# How strongly does a grain boundary leak at depth?

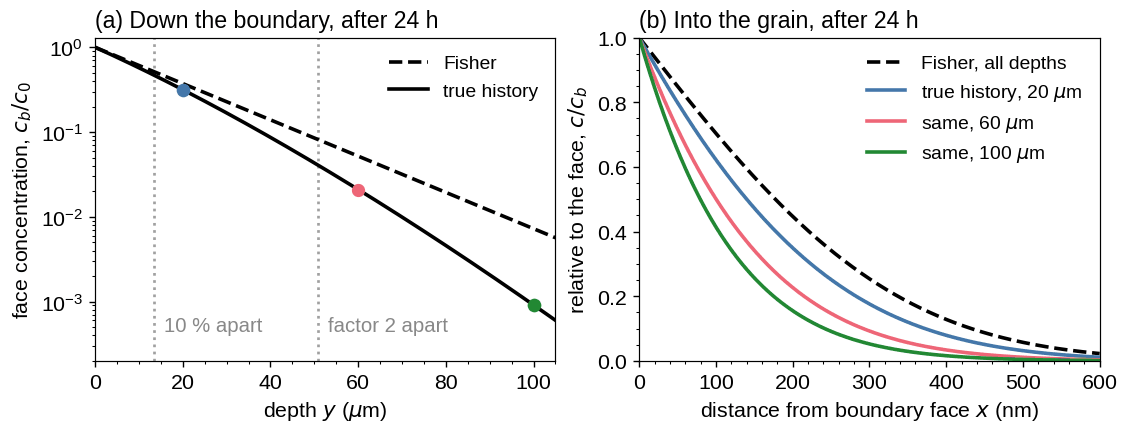

*Radioactive silver diffuses from a surface held at concentration $c_0$, down a flat grain boundary and sideways into the grains. The curves come from a model with rough values for silver near 700 K. "Fisher" treats the present face concentration $c_b$ at each depth as if it had been there for all 24 h; "true history" lets it build up.*

**Marama:** Panel (b) says the boundary leaks less readily the deeper you go. The green curve is lowest, so the grain has taken up little tracer, even relative to the face.

**Tomasz:** I read the opposite: for a given face concentration, the leak gets stronger with depth.

**Marama:** With less tracer in the grain?

**Tomasz:** The height tells you what has accumulated. The leak now is the grain diffusivity times the concentration gradient at the face, so look at the left edge. All four curves start at 1. By 50 nm the dashed one has dropped by about 0.15. And the green?

**Marama:** About 0.35. So it leaks over twice as fast per unit of face concentration. All right, the slope decides it. But the grain diffusivity is the same at every depth. What makes the gradient steeper?

**Tomasz:** Age. At 100 µm most of the tracer on the face arrived late and has had little time to spread sideways. Fisher's wall has been feeding the grain all day, so its profile is wide and its gradient gentle.

**Marama:** Then panel (a) should show the cost. A leakier boundary should lose concentration over a shorter depth.

**Tomasz:** By how much?

**Marama:** The boundary stores almost nothing, so the leak must balance the curvature of $c_b$ with depth. For a locally exponential fall with decay length $\lambda$, that curvature is $c_b/\lambda^2$. The leak per unit concentration therefore goes as $1/\lambda^2$. From our readings it is up by $0.35/0.15\approx2.3$, so $\lambda$ shrinks by $\sqrt{2.3}\approx1.5$. The dashed line needs about 47 µm to fall by a factor of ten. Near the green dot, the solid curve should need about 31 µm.

**Tomasz:** Or rather less, because the green curve in (b) flattens noticeably within those 50 nm, and its slope right at the face is steeper than our average. Lay a ruler along the solid curve at the green dot and measure one decade.

**Marama:** It is a little shorter than 31. So the solid curve bends because each deeper stretch of wall has a younger supply of tracer.

**Tomasz:** And that matters if you want the boundary's width times its diffusivity. In Fisher's model that product goes as $\lambda^2$. Divide your ruler's decade by 47 µm and square it: that is the fraction of the true product you would report from the slope at that depth.